Static-dose kinetics with a finite precursor charge

A closed volume holds one charge of HfCl₄ over hydroxylated silica powder. Chemisorption fills the surface sites and empties the gas together, so the coverage depends on the ratio of sites to molecules as well as on time.

1. Model and result

Symbols
• V: gas volume, including the pores of the powder
• A: powder surface area open to the gas
• q: HfCl₄ molecules bound per unit area when the surface is full
• c(t): number of HfCl₄ molecules per unit gas volume, with c(0) = c₀
• θ(t): bound HfCl₄ divided by its value on the full surface, with θ(0) = 0
• k: rate coefficient, a velocity

Premises
P1. The volume is closed and fixed, and HfCl₄ leaves the gas by chemisorption on the powder alone.
P2. The gas is well mixed: every part of the area A meets the same c.
P3. Binding is irreversible, and its rate per unit area is k c (1 − θ).
P4. The temperature and k are constant. The HCl released neither occupies sites nor changes k.

Two dimensionless groups follow:

r = q A/(c₀ V), the number of sites per molecule charged
a = k c₀ t/q, the scaled time

The result, for r ≠ 1, is

θ = (E − 1)/(E − r), with E = exp[(1 − r) a].

For r = 1 it is θ = a/(1 + a). At long times θ tends to 1 if r ≤ 1, and to 1/r if r > 1.

2. Route one: count the hafnium, then separate variables

Step 1. By P1, the molecules missing from the gas are the molecules on the surface:

V (c₀ − c) = q A θ, hence c = c₀ (1 − r θ).

Step 2. The number bound per unit area is q θ, so P3 gives q dθ/dt = k c (1 − θ). Inserting step 1 and using a as the time variable,

dθ/da = (1 − r θ)(1 − θ).

Step 3. The right-hand side is a polynomial in θ, so solutions with different starting values cannot meet. The constants θ = 1 and θ = 1/r are themselves solutions. The solution that starts at 0 therefore stays below both, and both factors stay positive. Dividing by them and integrating from the start of the hold,

∫₀^θ du/[(1 − r u)(1 − u)] = a.

Step 4. For r ≠ 1 the integrand splits into partial fractions:

1/[(1 − r u)(1 − u)] = [1/(1 − u) − r/(1 − r u)]/(1 − r).

The first term integrates to −ln(1 − θ), and the second, with its sign, to +ln(1 − r θ). Thus

ln[(1 − r θ)/(1 − θ)] = (1 − r) a.

Step 5. Taking the exponential gives 1 − r θ = E (1 − θ). Collecting θ gives θ (E − r) = E − 1, which is the stated result.

Step 6. For r = 1 the integral in step 3 is ∫₀^θ du/(1 − u)² = θ/(1 − θ). Setting it equal to a gives θ = a/(1 + a).

Step 7. For r < 1, E grows without bound and θ → 1. For r > 1, E → 0 and θ → (−1)/(−r) = 1/r. For r = 1, a/(1 + a) → 1.

Step 7 is illustrated by plotting the coverage θ against the scaled time a for r = 1/2, 1 and 2. The curve for r = 2 levels off at 1/r = 1/2, while the other two head for the full surface, the one for r = 1 much more slowly.

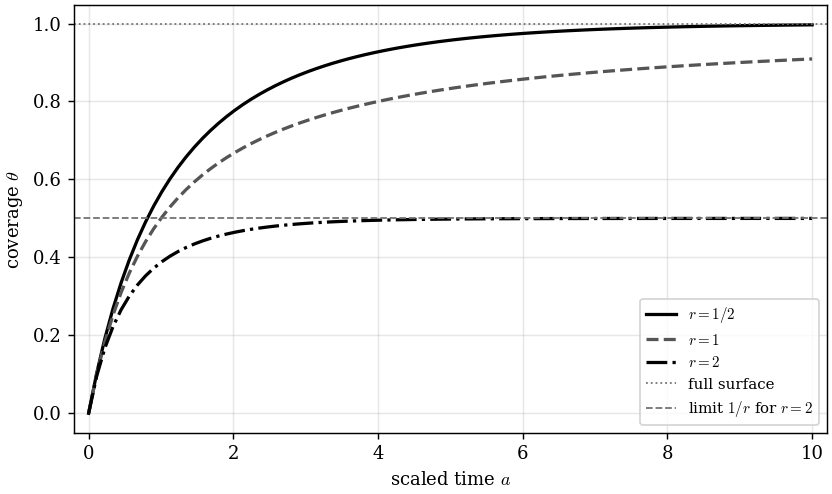

3. Route two: use the exposure as a clock

This route starts from the surface rate law. It turns the problem into a linear equation and needs no partial fractions.

Step 1. Define the dimensionless exposure received by the surface,

x(t) = (k/q) ∫₀^t c(t′) dt′, so that dx/dt = k c/q.

The surface rate law becomes d(1 − θ)/dt = −(1 − θ) dx/dt. With θ = 0 at x = 0 its solution is

1 − θ = exp(−x).

This holds for any history c(t).

Step 2. The gas loses molecules at the rate at which the whole area takes them up:

V dc/dt = −k A c (1 − θ) = −k A c exp(−x).

Since k c = q dx/dt, the right-hand side equals q A d[exp(−x)]/dt. Integrating from the start, where c = c₀ and exp(−x) = 1,

c = c₀ [1 − r + r exp(−x)].

Step 3. Put this into dx/dt = k c/q and change to the scaled time:

dx/da = 1 − r + r exp(−x).

Step 4. Let y = exp(x). Then dy/da = y dx/da, and the equation becomes linear:

dy/da = (1 − r) y + r, with y = 1 at a = 0.

Step 5. Multiplying by exp[−(1 − r) a] makes the terms in y a total derivative. Integration gives

y = E + r ∫₀^a exp[(1 − r)(a − s)] ds.

For r ≠ 1 the integral is (E − 1)/(1 − r), so

y = [E (1 − r) + r (E − 1)]/(1 − r) = (E − r)/(1 − r).

For r = 1 the integrand is 1, E = 1, and y = 1 + a.

Step 6. Step 1 gives θ = 1 − 1/y. For r ≠ 1,

θ = 1 − (1 − r)/(E − r) = (E − 1)/(E − r),

and for r = 1, θ = 1 − 1/(1 + a) = a/(1 + a). Both agree with route one.

Step 7. The long-time limits follow from y. For r ≤ 1, y grows without bound and θ → 1. For r > 1, E → 0, so y → r/(r − 1) and θ → 1 − (r − 1)/r = 1/r.

4. What follows for a hold

Hold time. Solving for t gives, for r ≠ 1 and any θ below both 1 and 1/r,

t = [q/(k c₀)] ln[(1 − r θ)/(1 − θ)]/(1 − r).

The matched charge is the slowest. Let a_f be the scaled time needed to reach a fraction f of the final coverage, with 0 < f < 1. For r ≤ 1 the final coverage is 1, and

a_f = ∫₀^f du/[(1 − r u)(1 − u)],

which increases with r. For r ≥ 1 the final coverage is 1/r. Substituting u = r θ in the integral of route one gives

a_f = ∫₀^f du/[(r − u)(1 − u)],

which decreases with r. At fixed k, c₀ and q, the time to reach the fraction f therefore peaks at r = 1, where a_f = f/(1 − f). There gas and free sites run out together.

Pressure reading. Suppose that each bound HfCl₄ releases m molecules of HCl, that all of them stay in the gas, and that the gas is ideal. The summed pressure of HfCl₄ and HCl is then

p = p₀ [1 + (m − 1) r θ],

where p₀ is the initial HfCl₄ pressure. For m = 1 this pressure is constant, so it carries no information about the coverage. For m = 2 it rises in proportion to θ.

5. Worked example

The charge is HfCl₄ at 100 Pa and 500 K in a gas volume of 1000 cm³. The model takes an assumed specific surface area of 200 m²/g, an assumed q of 1.5 nm⁻² and an assumed k of 0.05 mm/s. The times and coverages below belong to this model.

The ideal-gas law c₀ = p₀/(k_B T), with k_B the Boltzmann constant, gives c₀ = 1.45 × 10¹⁶ cm⁻³. The time unit q/(k c₀) is 2.07 s. Three powder samples, each under the same initial charge, give these values, with f = 0.95:

Small sample, 0.02 g
r = 0.414; final coverage 1; time to the fraction f: 8.82 s

Matched sample, 0.0483 g
r = 1; final coverage 1; time to the fraction f: 39.3 s

Large sample, 0.1 g
r = 2.07; final coverage 0.483; time to the fraction f: 4.61 s

The matched sample takes the longest, as section 4 requires. The large sample settles sooner than the matched one, but it settles at partial coverage because the gas is used up. A steady coverage is thus no proof of a full surface.

Now hold the large sample for 3 s. The scaled time is a = 1.45, and the result gives θ = 0.424. The fraction of HfCl₄ left in the gas is 1 − r θ = 0.122.

Setting r = 0 in the result gives θ = 1 − exp(−a), the coverage under a constant concentration c₀. For the same hold that formula would give 0.765. This exceeds even the final coverage 1/r that the charge can supply.

6. What each route assumes

Both routes rest on P1 to P4 and on a bare surface at the start. They use these premises at different places.

Route one
• P1 enters as a count of molecules: whatever is missing from the gas is on the powder. With a leak or a reacting wall, c = c₀ (1 − r θ) no longer follows.
• P2 and P3 enter when that c is put into the surface rate law. The rate then depends on θ alone, apart from constants, and the variables separate.
• The partial fractions need r ≠ 1, so r = 1 has its own integral.
• The factor 1 − θ can be replaced by another function g(θ) that is smooth and positive from 0 up to the coverage sought. The separated integral then becomes ∫₀^θ du/[(1 − r u) g(u)] = a.

Route two
• P2 and P3 enter first. They give 1 − θ = exp(−x) whatever happens to the gas, so this step survives a leak or a second dose.
• The exponential needs a rate proportional to 1 − θ. With another g(θ), step 1 must be solved again.
• P1 enters as a rate balance for the gas. A leak would add a term to that balance, and the expression for c in step 2 would change.
• The linear equation for y covers every r > 0. The case r = 1 needs no limit, because the integral in step 5 is then simply a.

P4 makes the scaled time equal to k c₀ t/q in both routes, and in route two it also lets k stand in front of the integral for x. If k varies with time in a known way and the other premises hold, both derivations stand with a = (c₀/q) ∫₀^t k(t′) dt′ and, in route two, with x = (1/q) ∫₀^t k(t′) c(t′) dt′.